## Response of a chiral superconductor to anisotropy and strain

### The three superconducting classes

Let a superconductor with point group $D_{4h}$ have a uniform order parameter $\eta=(\eta_x,\eta_y)$ that transforms like $(x,y)$, the irrep $E_u$. Time reversal acts as $\eta\to\eta^*$, and a gauge transformation multiplies $\eta$ by a phase. We use Landau theory to fourth order in zero magnetic field, with the free-energy density

$$f=\alpha|\eta|^2+F_4,\qquad F_4=b_1|\eta|^4+b_2|\eta_x^2+\eta_y^2|^2+b_3|\eta_x|^2|\eta_y|^2. \tag{1}$$

Here $\alpha=a(T-T_0)$ with $a>0$, and the $b_i$ are taken to be independent of temperature and strain.

The gauge-invariant bilinears

$$n=|\eta|^2,\quad S_1=|\eta_x|^2-|\eta_y|^2,\quad S_2=2\,\mathrm{Re}\,\eta_x^*\eta_y,\quad S_3=2\,\mathrm{Im}\,\eta_x^*\eta_y$$

transform as $A_{1g}$, $B_{1g}$, $B_{2g}$ and $A_{2g}$, for an $E_g$ doublet as well. Time reversal changes the sign of $S_3$ and keeps the others. Since the four irreps differ, the quartic invariants are the four squares. The identity $n^2=S_1^2+S_2^2+S_3^2$ leaves three independent ones, and (1) becomes

$$F_4=K_1S_1^2+K_2S_2^2+K_3S_3^2, \tag{2}$$

with the coefficients listed below. Stability requires all $K_i>0$. The ratio $F_4/n^2$ is a weighted mean of the $K_i$. If these are distinct, its minimum lies on the axis of the smallest one, which gives three classes.

| Class | $\eta\propto$ | Nonzero $S_i$ | Coefficient | Magnetic point group |
|---|---|---|---|---|
| axial | $(1,0)$, $(0,1)$ | $S_1$ | $K_1=b_1+b_2$ | $mmm1'$ |
| diagonal | $(1,\pm1)$ | $S_2$ | $K_2=b_1+b_2+b_3/4$ | $mmm1'$, diagonal axes |
| chiral | $(1,\pm i)$ | $S_3$ | $K_3=b_1+b_3/4$ | $4/mm'm'$ |

The magnetic group consists of the operations that restore $\eta$ up to a phase, and a prime marks combination with time reversal. In the chiral class the subgroup $C_{4h}$ preserves $S_3$. The vertical mirrors and in-plane twofold rotations reverse it and therefore carry primes. The chiral class wins when

$$d_1\equiv K_1-K_3=b_2-\tfrac14b_3>0,\qquad d_2\equiv K_2-K_3=b_2>0. \tag{3}$$

Below $T_0$, minimising over $n$ gives $n=-\alpha/2K_{\min}$ and $f=-\alpha^2/4K_{\min}$. The specific-heat coefficient $\gamma=C/T=-\partial^2f/\partial T^2$ thus rises on cooling through $T_0$ by

$$\Delta\gamma=\frac{a^2}{2K_{\min}}. \tag{4}$$

### The question

Take a model superconductor with the assumed parameters $T_0$ = 2 K, $b_2/b_1$ = 0.5 and $b_3/b_1$ = 0.8, where $b_1>0$. It is chiral, with $K_1$, $K_2$, $K_3$ equal to 1.50, 1.70, 1.20 in units of $b_1$. How do the state, the transition temperatures and the specific-heat jump respond when

1. $b_3$ is raised;
2. $b_2$ is lowered;
3. the symmetry is made hexagonal or trigonal at fixed $b_1$ and $b_2$;
4. a shear strain is applied along the axes, or along the diagonals?

### Changes of the quartic terms

**Reasoning.** Changes 1 to 3 leave $\alpha$ alone, so the transition stays at $T_0$.

The $b_3$ term penalises states in which both components are present. Raising $b_3$ therefore lowers the chiral jump, to first order by the fraction $\delta b_3/4K_3$. For an assumed increase of $b_3/b_1$ to 1.2 this estimate is 8.3%. The axial state does not pay the penalty and takes over at $b_3=4b_2$, that is at $b_3/b_1$ = 2.0. Beyond that point the jump stays constant.

The $b_2$ term vanishes in the chiral state, because $1+i^2=0$. Lowering $b_2$ has no effect on the jump until the axial state takes over at $b_2/b_1$ = 0.20, and from there on the jump grows. The diagonal class needs both $b_2<0$ and $b_3<0$, so neither change reaches it.

A threefold axis acts on the doublet as a rotation by $2\pi/3$, which takes $(1,0)$ to $(-1/2,\sqrt3/2)$. The first two terms of $F_4$ are invariant under rotations, while the third changes by $3b_3/16$. Hexagonal and trigonal symmetry therefore force $b_3=0$. The condition (3) reduces to $b_2>0$, and our model stays chiral with a smaller $K_3$ and a larger jump.

**Calculation.** Equations (2) and (4) give the following for assumed values of the changed coefficient.

| Change | $b_2/b_1$ | $b_3/b_1$ | $K_{\min}/b_1$ | Class | Change of $\Delta\gamma$ |
|---|---|---|---|---|---|
| $b_3$ raised | 0.5 | 1.2 | 1.30 | chiral | -7.7% |
| $b_3$ past threshold | 0.5 | 3 | 1.50 | axial | -20.0% |
| $b_2$ lowered | 0.4 | 0.8 | 1.20 | chiral | 0 |
| $b_2$ past threshold | 0.1 | 0.8 | 1.10 | axial | +9.1% |
| threefold axis | 0.5 | 0 | 1 | chiral | +20.0% |

### Shear strain

The strains $\varepsilon_1=\varepsilon_{xx}-\varepsilon_{yy}$ (axial) and $\varepsilon_2=2\varepsilon_{xy}$ (diagonal) transform as $B_{1g}$ and $B_{2g}$. Imposing one of them adds $-\lambda_j\varepsilon_jS_j$ to $f$, with $j=1$ or $2$. A change of sign of the strain is absorbed by $S_j\to-S_j$, so we write the term as $-gS_j$ with $g=|\lambda_j\varepsilon_j|$, and define $\tau=g/a$.

**Reasoning.** Axial strain turns the quadratic term into $(\alpha-g)|\eta_x|^2+(\alpha+g)|\eta_y|^2$. The component $\eta_x$ condenses first, at $T_c=T_0+\tau$, in a state that preserves time reversal. Chirality needs the second component, which without interaction would appear at $T_0-\tau$. At the relative phase $\pm\pi/2$ favoured by $b_2>0$,

$$F_4=K_1\left(|\eta_x|^4+|\eta_y|^4\right)+2(2K_3-K_1)|\eta_x|^2|\eta_y|^2 .$$

In our model $2K_3>K_1$, so the components repel, and the onset $T_*$ of chirality should lie more than $\tau$ below $T_0$.

The coefficient $d_j$ is the cost of tilting the vector $(S_1,S_2,S_3)$ from the chiral axis towards axis $j$. Since $d_2>d_1$ for $b_3>0$, diagonal strain should depress $T_*$ less than axial strain at equal $g$. Lowering $b_2$ reduces $d_1$ and should enlarge the depression. Setting $b_3=0$ raises $d_1$ and should reduce it.

**Calculation.** Eliminating $S_3^2$ from (2) gives

$$f=\alpha n+K_3n^2+d_1S_1^2+d_2S_2^2-gS_j,\qquad S_1^2+S_2^2\le n^2 .$$

Under (3) this is a strictly convex function on a convex cone, so its minimum is unique. The unstrained one of $S_1$, $S_2$ vanishes there, because $f$ is even in it. The stationary point is

$$n=-\frac{\alpha}{2K_3},\qquad S_j=\frac{g}{2d_j},\qquad f=-\frac{\alpha^2}{4K_3}-\frac{g^2}{4d_j}. \tag{5}$$

It lies inside the cone, with $S_3\neq0$, when $-\alpha>gK_3/d_j$. At higher temperatures the minimum lies on the surface $S_3=0$, where for $\alpha<g$

$$S_j=n=\frac{g-\alpha}{2K_j},\qquad f=-\frac{(g-\alpha)^2}{4K_j}. \tag{6}$$

The transition therefore splits into two continuous ones, first into a state of symmetry $mmm1'$ and then into one of symmetry $m'm'm$, at

$$T_c=T_0+\tau,\qquad T_*=T_0-\rho_j\tau,\qquad \rho_j=\frac{K_3}{d_j}. \tag{7}$$

Both shifts are proportional to $|\varepsilon_j|$, so each temperature has a cusp at zero strain. Below $T_*$, equation (5) gives the degree of chirality

$$\chi=\frac{|S_3|}{n}=\sqrt{1-\left(\frac{\rho_j\tau}{T_0-T}\right)^2},$$

whose initial decrease at fixed $T$ is quadratic in the strain. Differentiating (6) and (5) twice gives the jumps at $T_c$ and $T_*$:

$$\Delta\gamma_c=\frac{a^2}{2K_j},\qquad \Delta\gamma_*=\frac{a^2}{2}\left(\frac1{K_3}-\frac1{K_j}\right)=\frac{\Delta\gamma_c}{\rho_j}. \tag{8}$$

They add up to the unstrained jump (4).

Assume $|\lambda_j|/a$ = 20 K for both strains, and apply a strain of 0.1%. Then $T_c$ rises by 20 mK in each of the following cases.

| Case | $\rho_j$ | $T_*-T_0$ (mK) | $\Delta\gamma_*/\Delta\gamma_c$ | $\chi$ at 1.8 K |
|---|---|---|---|---|
| axial strain | 4.0 | -80 | 0.250 | 0.917 |
| diagonal strain | 2.4 | -48 | 0.417 | 0.971 |
| axial strain, $b_2/b_1$ = 0.4 | 6.0 | -120 | 0.167 | 0.800 |
| threefold axis, either strain | 2.0 | -40 | 0.500 | 0.980 |

The signs and the ordering agree with the reasoning. The reduction of $b_2$ that left the unstrained jump unchanged increases the depression of $T_*$ by 50%. By (8), the lower transition carries the share $1/(1+\rho_j)$ of the total jump, so the faster it moves relative to the upper one, the smaller is its share.

A wedge of superconductivity that preserves time reversal opens between $T_c$ and $T_*$ on either side of zero strain, as the plot of (7) shows for the four cases of the table with $T_0$ = 2 K and $|\lambda_j|/a$ = 20 K. Its upper edge is common to all cases, while its lower edge, below which the state is chiral, falls $\rho_j$ times as steeply as the upper one rises. The wedge is narrowest with a threefold axis and widest for axial strain at $b_2/b_1$ = 0.4, the case closest to the boundary with the axial class.

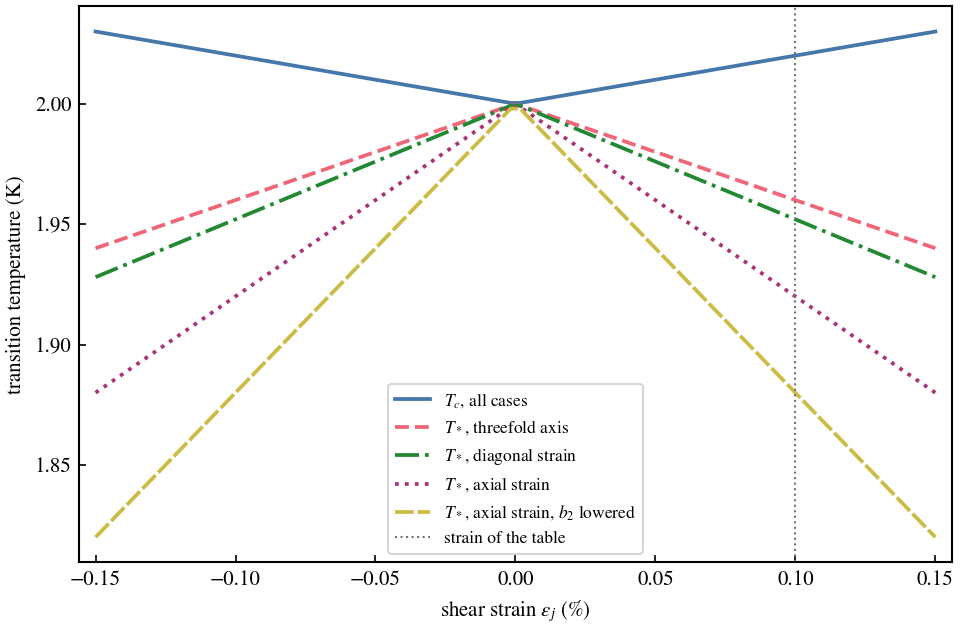

The ratio $\rho_j=(T_0-T_*)/(T_c-T_0)$ contains neither the coupling constant nor the size of the strain. Comparing the two strain directions therefore isolates the anisotropy:

$$\frac{\rho_2}{\rho_1}=1-\frac{b_3}{4b_2}.$$

This ratio is 0.60 in the tetragonal model. It equals 1 under hexagonal or trigonal symmetry and tends to zero at the boundary between the chiral and axial classes.